# Does the ceiling on the back-surface density survive a charged back surface?

**Question**

I am modelling a 5 nm In₂O₃ channel on HfO₂, with the gate below the HfO₂ and the other face of the channel exposed. Quantum confinement is ignored. For a trap-free, undoped film of thickness $d$ with zero field at its back surface, I get

$$Q=\frac{2\varepsilon kT}{qd}\,b\tan b,\qquad n_b=\frac{2b^2\varepsilon kT}{q^2d^2},\qquad 0<b<\frac{\pi}{2}.$$

Here $Q$ is the magnitude of the electron charge per area and $n_b$ is the electron density at the back surface. However strong the gate, $n_b$ stays below $\pi^2\varepsilon kT/(2q^2d^2)$.

The condition I trust least is the zero field at the back. Where does it enter, and what happens to the ceiling if the exposed face carries a little fixed charge?

---

**Answer**

To first order, a fixed positive charge of $N$ elementary charges per area on the back surface raises the ceiling by

$$\boxed{\Delta n_b=\frac{2N}{d}}$$

Neither the permittivity nor the temperature appears in this shift. Both appear in the ceiling itself, and so in the relative size of the correction.

## Premises and signs

Let $x$ run from the back surface ($x=0$) to the gate-side interface ($x=d$), and let $q>0$ be the elementary charge. The film is in equilibrium across its thickness, has uniform permittivity $\varepsilon$ and contains electrons as its only charge. They follow Boltzmann statistics at every density. With $u=q(\psi-\psi_b)/kT$, where $\psi_b$ is the potential at the back,

$$n=n_be^{u},\qquad \frac{d^2u}{dx^2}=\frac{q^2n_b}{\varepsilon kT}\,e^{u},\qquad u(0)=0.$$

The space beyond the back surface has no field. Gauss's law at a surface charge $qN$ then gives $\varepsilon E(0^+)=qN$. Since $E=-d\psi/dx$,

$$d\,u'(0)=-r,\qquad r=\frac{q^2Nd}{\varepsilon kT}.$$

Negative fixed charge is described by $N<0$.

## Where the zero field enters

The general solution with $u(0)=0$ that is needed here is

$$u=-2\ln\frac{\cos(\beta x/d+\varphi)}{\cos\varphi}.$$

Differentiating twice gives $d^2u''=2\beta^2e^u/\cos^2\varphi$. Comparison with Poisson's equation fixes the back density:

$$n_b=n_0\,\frac{\beta^2}{\cos^2\varphi},\qquad n_0=\frac{2\varepsilon kT}{q^2d^2}.$$

The slope at the back gives the second condition,

$$2\beta\tan\varphi=-r.$$

This is where the assumption acts. Setting $r=0$ sets the phase $\varphi$ to zero, and the cosine then starts at its maximum on the back surface. Its argument can advance by less than $\pi/2$ before the density diverges at the front, so $\beta=b<\pi/2$ and your ceiling follows.

With $r\neq0$ the back density can also be written

$$n_b=n_0\left(\beta^2+\frac{r^2}{4}\right),$$

because $\beta^2/\cos^2\varphi=\beta^2+\beta^2\tan^2\varphi$.

Let $Q_g$ be the gate charge per area, equal to the displacement magnitude at the front. The front condition is

$$2\beta\tan(\beta+\varphi)=G,\qquad G=\frac{qdQ_g}{\varepsilon kT}.$$

The electron charge is now $Q=Q_g+qN$. The two charges coincide when $N=0$, which recovers your formula.

## The corrected ceiling

Take $N>0$. Then $\varphi=-\arctan[r/(2\beta)]$ rises with $\beta$, so $G$ rises with $\beta$ as long as $0<\beta+\varphi<\pi/2$. A stronger gate therefore still raises $n_b$, and the ceiling is reached in the limit $\beta+\varphi\to\pi/2$. Putting $\varphi=\pi/2-\beta$ into the two back-surface relations gives

$$r=-2\beta\cot\beta,\qquad \frac{n_{b,\max}}{n_0}=\frac{\beta^2}{\sin^2\beta}.$$

Now write $\beta=\pi/2+\delta$. The relations become

$$r=(\pi+2\delta)\tan\delta=\pi\delta+2\delta^2+\dots$$

$$\frac{n_{b,\max}}{n_0}=\frac{(\pi/2+\delta)^2}{\cos^2\delta}=\frac{\pi^2}{4}+\pi\delta+\left(1+\frac{\pi^2}{4}\right)\delta^2+\dots$$

Eliminating $\delta$,

$$\frac{n_{b,\max}}{n_0}=\frac{\pi^2}{4}+r+\left(\frac14-\frac1{\pi^2}\right)r^2+\dots$$

The linear term is $n_0r=2N/d$, as stated at the top. Relative to the original ceiling it is

$$\frac{\Delta n_b}{n_{b,\max}(N=0)}=\frac{4r}{\pi^2}=\frac{4q^2Nd}{\pi^2\varepsilon kT}.$$

At fixed $N$, $\varepsilon$ and $T$, this relative correction grows in proportion to the thickness.

## Why the shift is twice $N/d$

The fixed charge brings $N$ extra electrons per area at a given gate charge. Spread evenly, they would add $N/d$. In the strong-gate limit they are not spread evenly.

In that limit the profile is

$$\frac{n(x)}{n_0}=\frac{\beta^2}{\sin^2[\beta(1-x/d)]}.$$

Its change to first order in $r$, with $\theta=\frac{\pi}{2}(1-x/d)$, is

$$\Delta n(x)=\frac{2N}{d}\,h(\theta),\qquad h(\theta)=\frac{1-\theta\cot\theta}{\sin^2\theta}.$$

At the back, $\theta=\pi/2$ and $h=1$. At the front, $\theta\to0$ and $h\to1/3$. An antiderivative of $h$ is

$$\frac{\theta}{2\sin^2\theta}-\frac{\cot\theta}{2},$$

which rises from $0$ to $\pi/4$ over the film. The average of $h$ is therefore $1/2$, and the extra electrons add up to $N$ as charge balance requires. The back surface receives twice the average.

## At a finite gate charge

Hold $Q_g$ fixed and let $b$ be the value of $\beta$ without fixed charge, so that $2b\tan b=G$. To first order $\varphi=-r/(2b)$. With $\beta=b+\delta$, the front condition requires

$$\delta\tan b+\frac{b(\delta+\varphi)}{\cos^2b}=0,$$

and hence

$$\delta=\frac{r}{2(b+\sin b\cos b)}.$$

Since $n_b/n_0$ changes by $2b\delta$ to this order,

$$\Delta n_b=\frac{2N}{d}\,g(b),\qquad g(b)=\frac{1}{1+\sin(2b)/(2b)}.$$

The two ends are easy to check:

- For $b\to0$, $g\to1/2$ and $\Delta n_b\to N/d$. The extra electrons are spread evenly.
- For $b\to\pi/2$, $g\to1$ and $\Delta n_b\to2N/d$. This is the shift of the ceiling.

## How large it is in your film

No measured film data enter here, so the numbers describe a model channel with your geometry. I take $T=$ 300 K, an assumed relative permittivity of 9 and an assumed fixed charge of $N=$ 1.0 × 10¹¹ $\mathrm{cm^{-2}}$. The HfO₂ enters through the gate charge it lets you apply, so the strong-gate limit needs no value for it.

| Quantity | Value |
|---|---:|
| Original ceiling | 2.54 × 10¹⁸ $\mathrm{cm^{-3}}$ |
| Dimensionless back field $r$ | 0.389 |
| First-order shift $2N/d$ | 4.00 × 10¹⁷ $\mathrm{cm^{-3}}$ |
| Shift relative to the original ceiling | 15.8 % |

The closed relation between $r$ and $\beta$ shows how well the first order does. On $0<\beta<\pi$, the function $-2\beta\cot\beta$ rises from $-2$ without bound, so each $r>-2$ gives one $\beta$. The table lists the strong-gate limit of $n_b$, including one case with negative fixed charge.

| $N$ ($\mathrm{cm^{-2}}$) | $\beta$ | Full limit ($\mathrm{cm^{-3}}$) | First order ($\mathrm{cm^{-3}}$) |
|---:|---:|---:|---:|
| −1.0 × 10¹¹ | 1.436 | 2.161 × 10¹⁸ | 2.138 × 10¹⁸ |
| 1.0 × 10¹¹ | 1.686 | 2.962 × 10¹⁸ | 2.938 × 10¹⁸ |
| 2.0 × 10¹¹ | 1.785 | 3.434 × 10¹⁸ | 3.338 × 10¹⁸ |

For the middle row, the part missed by the first order is 0.93 % of the original ceiling.

At a gate charge of 1.0 × 10¹² elementary charges per $\mathrm{cm^2}$, the uncharged back surface has $b=$ 1.07 and $n_b=$ 1.17 × 10¹⁸ $\mathrm{cm^{-3}}$. The factor is $g=$ 0.717, so the first-order shift is 2.87 × 10¹⁷ $\mathrm{cm^{-3}}$. Solving the back and front conditions together, without expansion, gives a shift of 3.11 × 10¹⁷ $\mathrm{cm^{-3}}$.

With positive fixed charge on the back surface, $n_b$ still levels off as the gate charge grows, but it passes the original ceiling and approaches a higher one. The curves show the solutions without expansion for $N=0$ and $N=$ 1.0 × 10¹¹ $\mathrm{cm^{-2}}$, with $d=$ 5 nm, $T=$ 300 K and a relative permittivity of 9 held fixed. The horizontal lines mark their strong-gate limits.

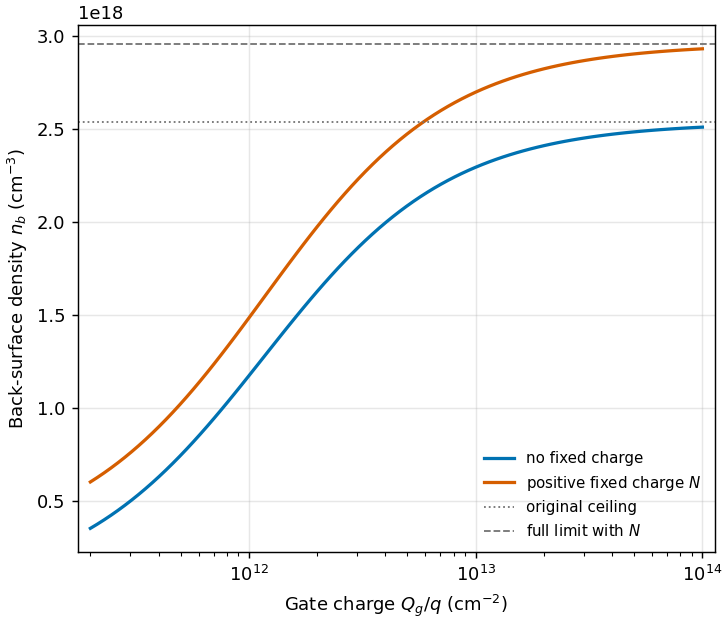

You can also turn the result into a tolerance. The first-order shift is one tenth of the original ceiling when

$$|N|=\frac{\pi^2\varepsilon kT}{40\,q^2d}.$$

For the model channel this is 6.35 × 10¹⁰ $\mathrm{cm^{-2}}$, which is below the fixed charge assumed above.

## What remains of your statement

Within these premises, saturation survives: for a given positive $N$, the back density still has a finite upper limit. Its value changes, and your original bound can be exceeded. Replace it by

$$n_b<\frac{\pi^2\varepsilon kT}{2q^2d^2}+\frac{2N}{d}$$

to first order in $N>0$, or use the full relation in $\beta$ when $r$ is not small.

The limit belongs to the Boltzmann model. At the front, $n(d)=n_0\beta^2/\cos^2(\beta+\varphi)$ grows without bound as the ceiling is approached, and the derivation keeps Boltzmann statistics there too. The numbers above carry that premise with them.